## Problem

A DRAM bank is protected against row disturbance by a sampler. Time is divided into refresh intervals, and the following premises hold.

1. Each interval contains $M$ activation slots, with $M\ge 2$ an integer. A slot holds one activation of one row, or is empty.
2. In each interval the sampler chooses one slot, each with probability $1/M$. Choices in different intervals are independent. If the chosen slot holds an activation of row $R$, the neighbours of $R$ are refreshed at the end of the interval, and $R$ is called mitigated. If the slot is empty or holds another row, $R$ is not mitigated in that interval.
3. The activation schedule is fixed before the choices are made. Row $R$ is activated $a_i$ times in interval $i$, where $a_i$ is an integer with $0\le a_i\le M$ and $i=1,\dots,n$. The total count is $A=\sum_i a_i\ge 1$.

Row $R$ *escapes* if it is mitigated in none of the $n$ intervals. By this convention the choice made in the last interval counts too.

(a) Find the escape probability $P$ and the mean number of mitigations.
(b) Show that $P<e^{-A/M}$.
(c) Find how $P$ changes when one activation is moved between two intervals.
(d) Find the largest $P$ when $N$ intervals are available and $A\le N(M-1)$.
(e) Find the largest $P$ when the number of intervals is unlimited.
(f) Bound the gap between the results of (b) and (e).
(g) Evaluate the results for a DDR4 refresh interval with 150 slots.

## Solution

### (a) Escape probability

In interval $i$, $a_i$ of the $M$ equally likely slots hold row $R$. The row is therefore mitigated with probability $a_i/M$ and passes the interval with probability $1-a_i/M$. The positions of the activations within the interval do not enter. Since the choices are independent, the probabilities multiply:

$$P=\prod_{i=1}^{n}\left(1-\frac{a_i}{M}\right).$$

An interval with $a_i=0$ contributes the factor 1, so empty intervals may be appended to a schedule without changing $P$.

The number of mitigations is a sum of indicators with means $a_i/M$. Its mean is

$$\sum_{i=1}^{n}\frac{a_i}{M}=\frac{A}{M}.$$

At fixed $A$ this mean is the same for every schedule, whereas $P$ depends on how the activations are distributed.

### (b) Exponential bound

For $x\ge 0$,

$$e^{-x}-(1-x)=\int_0^x\left(1-e^{-t}\right)dt\ \ge 0,$$

because the integrand is non-negative. For $x>0$ the integrand is positive on $0<t\le x$, and the inequality is strict. Hence $1-x\le e^{-x}$, with equality on $x\ge0$ at $x=0$ alone.

Set $x=a_i/M$. The factors $1-a_i/M$ are non-negative, so the inequalities may be multiplied:

$$P\le\prod_{i=1}^{n}e^{-a_i/M}=e^{-A/M}.$$

The inequality is strict. If some factor of $P$ vanishes, then $P=0<e^{-A/M}$. If all factors are positive, then at least one of them has $a_i\ge1$, since $A\ge1$, and that factor lies strictly below its exponential.

### (c) Moving one activation

Let two intervals hold $a$ and $b$ activations with $a\ge b+2$. Move one activation from the first to the second. The new counts $a-1$ and $b+1$ satisfy $1\le b+1\le a-1<M$, so the new schedule is admissible, and $A$ is unchanged.

Write $u=M-a$ and $v=M-b$. The product of the two factors changes from $uv/M^2$ to $(u+1)(v-1)/M^2$. The difference is

$$\frac{(u+1)(v-1)-uv}{M^2}=\frac{v-u-1}{M^2}=\frac{a-b-1}{M^2}\ge\frac{1}{M^2}>0.$$

All other factors of $P$ stay as they were. If they are positive, the move strictly increases $P$.

### (d) Largest escape probability in $N$ intervals

Divide with remainder: $A=qN+r$ with integers $q\ge0$ and $0\le r<N$. Call a schedule balanced if any two of its counts differ by at most 1. If its smallest count is $q'$, then $r'<N$ intervals hold $q'+1$ and the others hold $q'$. Thus $A=q'N+r'$, and uniqueness of division gives $q'=q$ and $r'=r$. A balanced schedule therefore has $r$ intervals with $q+1$ activations and $N-r$ intervals with $q$.

**The maximum is positive.** Since $A\le N(M-1)$, we have $q\le M-1$, and $q=M-1$ requires $r=0$. In either case no interval of the balanced schedule holds more than $M-1$ activations. All its factors are positive, and so is its $P$.

**The maximum is balanced.** For given $N$ and $A$ there are finitely many schedules, so a maximum exists. By the previous step it is positive, which makes every factor of a maximizing schedule positive. If two of its counts differed by 2 or more, the move in (c) would strictly increase $P$, a contradiction. Hence every maximizing schedule is balanced, and

$$P_N^{\max}=\left(1-\frac{q+1}{M}\right)^{r}\left(1-\frac{q}{M}\right)^{N-r}.$$

The choice of which $r$ intervals receive the extra activation is free, because the product does not depend on the order of its factors.

### (e) Unlimited number of intervals

Take any schedule with total $A$ that uses $n$ intervals. Append empty intervals until their number is some $N\ge\max(n,A)$. This leaves $P$ unchanged. Since $M\ge2$, also $A\le N\le N(M-1)$, so (d) applies.

- If $N>A$, then $q=0$ and $r=A$. The balanced schedule has $A$ intervals with one activation and $N-A$ empty ones.
- If $N=A$, then $q=1$ and $r=0$. Every interval has one activation.

Both cases give the same value, independent of $N$:

$$\boxed{P=\prod_i\left(1-\frac{a_i}{M}\right)\le P^{*}=\left(1-\frac1M\right)^{A}<e^{-A/M}}$$

The last inequality is (b) applied to the schedule with one activation per interval. Equality $P=P^*$ requires a balanced schedule, hence at most one activation in every interval. The worst schedule for the sampler is therefore one activation per interval, spread over $A$ intervals.

**Check by induction.** The same bound follows factor by factor from

$$1-\frac aM\le\left(1-\frac1M\right)^a .$$

This is an equality for $a=0$. If it holds for $a$, multiplication by the positive number $1-1/M$ gives

$$\left(1-\frac1M\right)^{a+1}\ge\left(1-\frac aM\right)\left(1-\frac1M\right)=1-\frac{a+1}{M}+\frac{a}{M^2}\ge1-\frac{a+1}{M}.$$

Multiplying the bounds for all intervals again yields $P\le(1-1/M)^A$.

**Random schedules.** Suppose the schedule is itself drawn at random, independently of the sampler, with total $A$ in every case. Its escape probability is a weighted mean of values that do not exceed $P^*$. Randomizing the schedule in this way cannot raise the escape probability above $P^*$.

### (f) Gap to the exponential bound

Since $0<1/M<1$, the logarithm can be expanded:

$$\ln P^*=A\ln\left(1-\frac1M\right)=-\frac AM-A\sum_{k=2}^{\infty}\frac{1}{kM^k}.$$

For $k\ge2$ we have $1/k\le1/2$, so the geometric series gives

$$0<\sum_{k=2}^{\infty}\frac1{kM^k}<\frac12\sum_{k=2}^{\infty}\frac1{M^k}=\frac{1}{2M(M-1)}.$$

The second inequality is strict because $1/k<1/2$ for $k\ge3$. Exponentiation encloses the largest escape probability:

$$\exp\left[-\frac AM-\frac{A}{2M(M-1)}\right]<P^*<\exp\left[-\frac AM\right].$$

### (g) Numerical illustration

The DDR4 refresh interval is given as $M=$ 150 slots. Row $R$ receives $A=$ 3000 activations within a window of 8192 intervals. The window has more intervals than $R$ has activations, so the schedule of (e) fits into it. The mean number of mitigations is $A/M=$ 20 for each of these three schedules:

- **Spread:** one activation in each of 3000 intervals, with $P^*=(1-1/M)^A$.
- **Balanced in fewer intervals:** $N=$ 800 intervals are used. Division gives $q=$ 3 and $r=$ 600, so 600 intervals hold 4 activations and 200 hold 3. The formula of (d) gives $P$.
- **Clustered:** 75 activations in each of 40 intervals. The product of (a) gives $P$.

| Schedule | Escape probability $P$ | $P^*/P$ |
|---|---|---|
| Spread | 1.93 × 10⁻⁹ | 1 |
| Balanced in fewer intervals | 1.59 × 10⁻⁹ | 1.21 |
| Clustered | 9.09 × 10⁻¹³ | 2120 |

The exponential bound of (b) is 2.06 × 10⁻⁹, and the lower bound of (f) is 1.93 × 10⁻⁹. The value of $P^*$ lies between them. With the same total count and the same mean number of mitigations, the spread schedule escapes with a probability 2120 times that of the clustered one.

How does the largest escape probability depend on the number of intervals available? The plot shows $P_N^{\max}$ of (d) against $N$, with $M=$ 150 slots and $A=$ 3000 activations held fixed. It rises steeply from the clustered schedule at $N=$ 40, then flattens, and from $N=A$ onwards it stays at $P^*$, because further intervals remain empty.

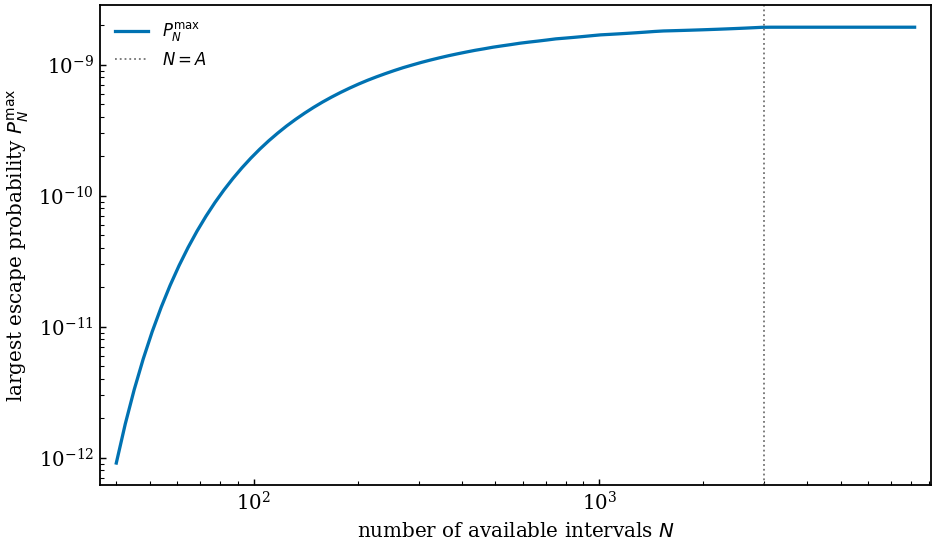

